# Moving reaction front in penetration theory: chlorine into caustic

A gas A dissolves at the surface $x=0$ of a liquid that contains a reagent B, and the two react as

$$\mathrm{A}+n\,\mathrm{B}\rightarrow \text{products}.$$

The problems below derive the factor by which the reaction raises the absorption rate, and then apply it to $\mathrm{Cl_2}$ and sodium hydroxide in a wet scrubber.

**Premises**

- The liquid is at rest, fills $x>0$ and is fresh at $t=0$: it holds B at concentration $C_B$ and no A.
- The interface concentration $C_{Ai}$ of dissolved A is constant for $t>0$.
- B does not leave through the surface.
- The diffusivities $D_A$ and $D_B$ are constant.
- The reaction is irreversible and instantaneous, so A and B do not coexist at any point.

**Symbols**

$$r=\frac{D_A}{D_B},\qquad q=\frac{C_B}{n\,C_{Ai}}.$$

Fluxes are amounts per area and time. The error function is $\operatorname{erf}z=\frac{2}{\sqrt\pi}\int_0^z e^{-u^2}du$, and $\operatorname{erfc}z=1-\operatorname{erf}z$.

## Problem 1: Absorption without reaction

Find the flux of A into the liquid when B is absent, and the amount absorbed per area during a contact time $t$.

**Solution.** The concentration $A(x,t)$ obeys $\partial A/\partial t=D_A\,\partial^2A/\partial x^2$. Try $A=f(\eta)$ with $\eta=x/(2\sqrt{D_At})$. Then

$$\frac{\partial A}{\partial t}=-\frac{\eta}{2t}f',\qquad D_A\frac{\partial^2A}{\partial x^2}=\frac{1}{4t}f'',$$

so $f''=-2\eta f'$. Hence $f'$ is proportional to $e^{-\eta^2}$, and $f$ is a constant plus a multiple of $\operatorname{erf}\eta$. The conditions $f(0)=C_{Ai}$ and $f(\infty)=0$ give

$$A=C_{Ai}\operatorname{erfc}\frac{x}{2\sqrt{D_At}}.$$

The flux at the surface is

$$J_0=-D_A\left.\frac{\partial A}{\partial x}\right|_{x=0}=C_{Ai}\sqrt{\frac{D_A}{\pi t}}. \tag{1}$$

Its integral from $0$ to $t$ is the absorbed amount per area,

$$M_0=2C_{Ai}\sqrt{\frac{D_At}{\pi}}.$$

## Problem 2: Profiles on the two sides of the front

With B present, A occupies $0<x<X(t)$ and B occupies $x>X(t)$. Both concentrations vanish at the front $X$. Find the profiles for a front that moves as

$$X=2b\sqrt{D_At}, \tag{2}$$

where $b$ is a positive constant still to be found.

**Solution.** Each species diffuses without reaction inside its own region, so the general solution of Problem 1 applies there, with the diffusivity of that species.

For A, the front lies at the fixed value $\eta=b$. The conditions $A=C_{Ai}$ at $\eta=0$ and $A=0$ at $\eta=b$ give

$$A=C_{Ai}\left[1-\frac{\operatorname{erf}\!\big(x/2\sqrt{D_At}\big)}{\operatorname{erf}b}\right],\qquad 0<x<X.$$

For B, the variable is $x/(2\sqrt{D_Bt})$. At the front it equals

$$\frac{X}{2\sqrt{D_Bt}}=b\sqrt{\frac{D_A}{D_B}}=b\sqrt r ,$$

which is also constant. The conditions $B=0$ there and $B\to C_B$ far from the surface give

$$B=C_B\left[1-\frac{\operatorname{erfc}\!\big(x/2\sqrt{D_Bt}\big)}{\operatorname{erfc}(b\sqrt r)}\right],\qquad x>X.$$

As $t\to0$ at fixed $x>0$, the front lies to the left of $x$ and $B\to C_B$, so the initial state is met. The square-root law (2) is thus compatible with every condition used so far.

## Problem 3: The condition that fixes $b$

Use the stoichiometry at the front to obtain an equation for $b$.

**Solution.** Take a thin layer that moves with the front. Both concentrations are zero at $X$, so the motion of the layer sweeps in neither species, and the diffusive fluxes alone supply the reaction. A arrives from the left with flux $-D_A\,\partial A/\partial x$. B arrives from the right with flux $+D_B\,\partial B/\partial x$, since its concentration rises with $x$. Each mole of A consumes $n$ moles of B:

$$-n D_A\left.\frac{\partial A}{\partial x}\right|_{X}=D_B\left.\frac{\partial B}{\partial x}\right|_{X}.$$

The profiles of Problem 2 give

$$-D_A\left.\frac{\partial A}{\partial x}\right|_{X}=C_{Ai}\sqrt{\frac{D_A}{\pi t}}\,\frac{e^{-b^2}}{\operatorname{erf}b},\qquad
D_B\left.\frac{\partial B}{\partial x}\right|_{X}=C_B\sqrt{\frac{D_B}{\pi t}}\,\frac{e^{-rb^2}}{\operatorname{erfc}(b\sqrt r)}.$$

The common factor $1/\sqrt{\pi t}$ cancels, which confirms that a constant $b$ satisfies the balance at all times:

$$n\,C_{Ai}\sqrt{D_A}\,\frac{e^{-b^2}}{\operatorname{erf}b}=C_B\sqrt{D_B}\,\frac{e^{-rb^2}}{\operatorname{erfc}(b\sqrt r)}. \tag{3}$$

## Problem 4: Enhancement factor and uniqueness of $b$

Define $E$ as the surface flux with reaction divided by the flux $J_0$ without it, at equal $C_{Ai}$, $D_A$ and $t$. Express $E$ through $b$, and show that equation (3) has one positive root.

**Solution.** The slope of $A$ at $x=0$ gives the surface flux

$$J=-D_A\left.\frac{\partial A}{\partial x}\right|_{x=0}=\frac{C_{Ai}}{\operatorname{erf}b}\sqrt{\frac{D_A}{\pi t}}.$$

Division by (1) yields

$$E=\frac{1}{\operatorname{erf}b}. \tag{4}$$

$E$ does not depend on time, so it is also the ratio of the amounts absorbed during any contact time. Since $0<\operatorname{erf}b<1$, the reaction raises the flux.

For the root, solve (3) for $q$:

$$q=\sqrt r\;\Big[e^{rb^2}\operatorname{erfc}(b\sqrt r)\Big]\;\frac{e^{-b^2}}{\operatorname{erf}b}. \tag{5}$$

The last fraction falls as $b$ grows, because its numerator falls and its denominator rises. For the bracket put $z=b\sqrt r$ and substitute $u=z+y$ in the integral for $\operatorname{erfc}z$:

$$e^{z^2}\operatorname{erfc}z=\frac{2}{\sqrt\pi}\int_0^\infty e^{-y^2-2yz}\,dy .$$

The integrand falls as $z$ grows, so the bracket falls too. It starts from 1 at $b=0$. The right side of (5) therefore decreases steadily from infinity at $b\to0$ to zero at $b\to\infty$, and takes each positive value $q$ once.

A larger $q$ thus means a smaller $b$ and, by (4), a larger $E$. For equal diffusivities, $r=1$, equation (5) becomes $q=\operatorname{erfc}b/\operatorname{erf}b=E-1$, so

$$E=1+\frac{C_B}{n\,C_{Ai}}\qquad(D_A=D_B).$$

## Problem 5: Where the absorbed gas is

Find the amount $M$ of A absorbed per area up to time $t$, the share of it that has reacted, and the loss of B. Check both against the concentration profiles.

**Solution.** Since $E$ is constant,

$$M=E\,M_0=2E\,C_{Ai}\sqrt{\frac{D_At}{\pi}}. \tag{6}$$

The flux of A into the front is $e^{-b^2}$ times the flux at the surface, by Problems 3 and 4. Integration over time gives the reacted amount $M e^{-b^2}$. The remainder, $M(1-e^{-b^2})$, should be dissolved A between surface and front.

The profile of A confirms this. With $x=2\sqrt{D_At}\,u$ and $\int_0^b\operatorname{erf}u\,du=b\operatorname{erf}b+(e^{-b^2}-1)/\sqrt\pi$,

$$\int_0^X A\,dx=2C_{Ai}\sqrt{D_At}\int_0^b\left[1-\frac{\operatorname{erf}u}{\operatorname{erf}b}\right]du
=2C_{Ai}\sqrt{\frac{D_At}{\pi}}\;\frac{1-e^{-b^2}}{\operatorname{erf}b}=M\,(1-e^{-b^2}).$$

B is missing completely for $x<X$ and partly beyond. With $\int_z^\infty\operatorname{erfc}v\,dv=e^{-z^2}/\sqrt\pi-z\operatorname{erfc}z$ at $z=b\sqrt r$, the total loss per area is

$$2C_B\sqrt{D_Bt}\left[z+\frac{1}{\operatorname{erfc}z}\int_z^\infty\operatorname{erfc}v\,dv\right]
=2C_B\sqrt{\frac{D_Bt}{\pi}}\;\frac{e^{-rb^2}}{\operatorname{erfc}(b\sqrt r)}.$$

By (3) this equals $n M e^{-b^2}$, which is $n$ times the reacted amount of A. The solution conserves both species.

## Problem 6: The limit of large enhancement

Let $q\to\infty$ at fixed $r$. Find $E$ without solving for $b$, and find the leading error of the result.

**Solution.** Problem 4 shows that $b\to0$ and $E\to\infty$ in this limit. Use the small quantity $\varepsilon=1/E=\operatorname{erf}b$. From $\operatorname{erf}b=2b/\sqrt\pi+O(b^3)$ follow

$$b^2=\frac{\pi}{4}\varepsilon^2+O(\varepsilon^4),\qquad \operatorname{erfc}(b\sqrt r)=1-\sqrt r\,\varepsilon+O(\varepsilon^3).$$

Equation (5), divided by $\sqrt r$, reads

$$\frac{q}{\sqrt r}=\frac{1}{\varepsilon}\,e^{-(1-r)b^2}\operatorname{erfc}(b\sqrt r)
=\frac1\varepsilon\left[1-\sqrt r\,\varepsilon-\frac{\pi(1-r)}{4}\varepsilon^2+O(\varepsilon^3)\right].$$

Put $E=1/\varepsilon$ back and solve for the leading $E$:

$$E=\frac{q}{\sqrt r}+\sqrt r+\frac{\pi(1-r)}{4E}+O\!\left(\frac{1}{E^2}\right). \tag{7}$$

The third term vanishes as $E$ grows. The difference between $E$ and

$$E_\infty=\sqrt{\frac{D_A}{D_B}}+\frac{C_B}{n\,C_{Ai}}\sqrt{\frac{D_B}{D_A}} \tag{8}$$

therefore tends to zero. The sign of the third term shows that, at sufficiently large $E$, formula (8) lies below the full result for $D_A<D_B$ and above it for $D_A>D_B$. For $D_A=D_B$ it agrees with the closed form of Problem 4.

The full enhancement factor $E$ from (4) and (5) is compared with the limit formula (8) as a function of $q$, for the fixed diffusivity ratios $r=1/4$ and $r=4$. Formula (8) runs below the full result for $r=1/4$ and above it for $r=4$. In both cases the two curves separate clearly at small $q$ and merge as $q$ grows.

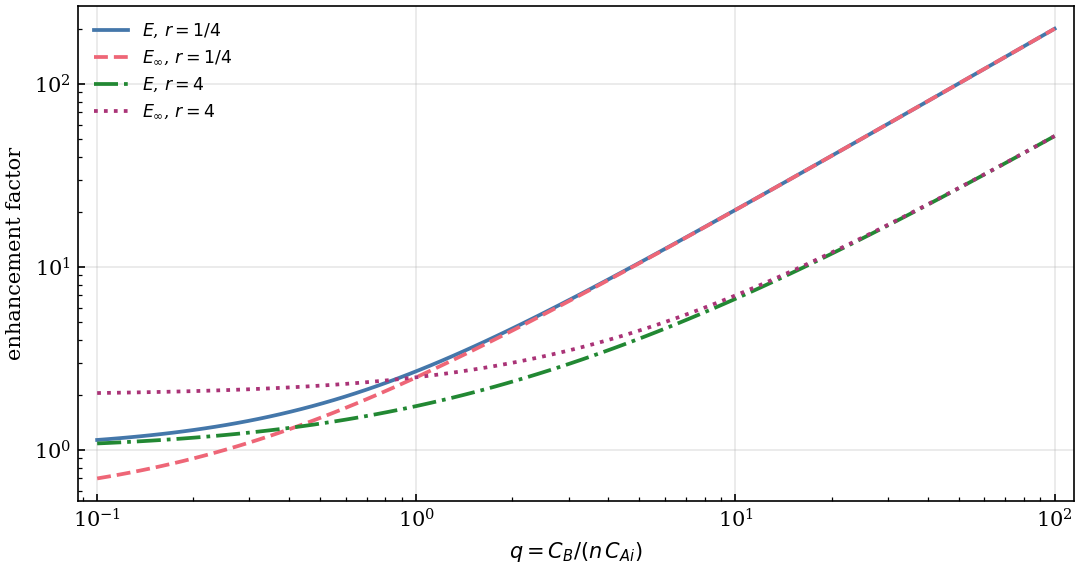

Inserting (8) into (6) gives the absorbed amount in the same limit:

$$M\approx2\sqrt{\frac t\pi}\left[\frac{C_B}{n}\sqrt{D_B}+C_{Ai}\frac{D_A}{\sqrt{D_B}}\right]. \tag{9}$$

The first term does not contain $C_{Ai}$: it is set by the diffusion of B towards the surface. The ratio of the second term to the first is $r/q$, which tends to zero in this limit.

## Problem 7: Chlorine absorbed by 1 M NaOH

A scrubber film of 1 M NaOH, that is $C_B=$ 1000 mol/m³, meets exhaust gas with $\mathrm{Cl_2}$ for 0.1 s before it is mixed. The film is 100 µm thick. Treat the overall reaction

$$\mathrm{Cl_2+2\,OH^-\rightarrow Cl^-+OCl^-+H_2O},\qquad n=2,$$

as one instantaneous, irreversible step. The model uses these assumed parameters:

- diffusivity of dissolved $\mathrm{Cl_2}$: $D_A=$ 1.5 × 10⁻⁹ m²/s
- effective diffusivity of hydroxide: $D_B=$ 3 × 10⁻⁹ m²/s
- interface concentration of $\mathrm{Cl_2}$: $C_{Ai}=$ 5, 20 or 50 mol/m³, for three gas loads

Find $b$, $E$ and the absorbed amount for each load. Compare $E$ with formula (8), and check that the film may be treated as semi-infinite.

**Solution.** The diffusivity ratio is $r=$ 0.500. For the lowest load,

$$q=\frac{C_B}{2C_{Ai}}$$

equals 100. Equation (5) is solved numerically for $b$. Equations (4), (8) and (6) then give the other columns:

| $C_{Ai}$ (mol/m³) | $b$ | $E$ from (4) | $E_\infty$ from (8) | $E-E_\infty$ | $M$ (mol/m²) |
|---|---|---|---|---|---|
| 5 | 0.00624 | 142.13 | 142.13 | 0.00275 | 0.00982 |
| 20 | 0.0246 | 36.073 | 36.062 | 0.0107 | 0.00997 |
| 50 | 0.0596 | 14.875 | 14.849 | 0.0256 | 0.0103 |

**The limit formula.** The difference $E-E_\infty$ is positive, as (7) requires for $D_A<D_B$. At the highest load the third term of (7) predicts 0.0264, against 0.0256 from the full solution.

**Position of the front.** At the end of the contact, equation (2) places the front 153 nm below the surface at the lowest load and 1460 nm below it at the highest. A larger interface concentration pushes the front deeper and lowers $E$.

**Absorbed amount.** From the lowest to the highest load, $C_{Ai}$ rises by a factor of 10, but $M$ rises by a factor of 1.047. Equation (9) explains this: its hydroxide term alone amounts to 0.00977 mol/m² at each load. In this model the supply of hydroxide sets the uptake. The mean flux over the contact time at the lowest load is $M/t=$ 0.0982 mol/(m² s).

**Unreacted chlorine.** By Problem 5, the share of absorbed $\mathrm{Cl_2}$ that is still dissolved and unreacted is $1-e^{-b^2}$. At the highest load this is 0.355 %.

**Film thickness.** The profile of B in Problem 2 gives the relative loss of hydroxide at depth $h$,

$$\frac{C_B-B}{C_B}=\frac{\operatorname{erfc}\!\big(h/2\sqrt{D_Bt}\big)}{\operatorname{erfc}(b\sqrt r)}.$$

At the back of the film and at the end of the contact it is 0.00468 % for the highest load. This is below one part in a thousand, so the semi-infinite profile leaves the hydroxide at the back of the film at its initial concentration to within that margin.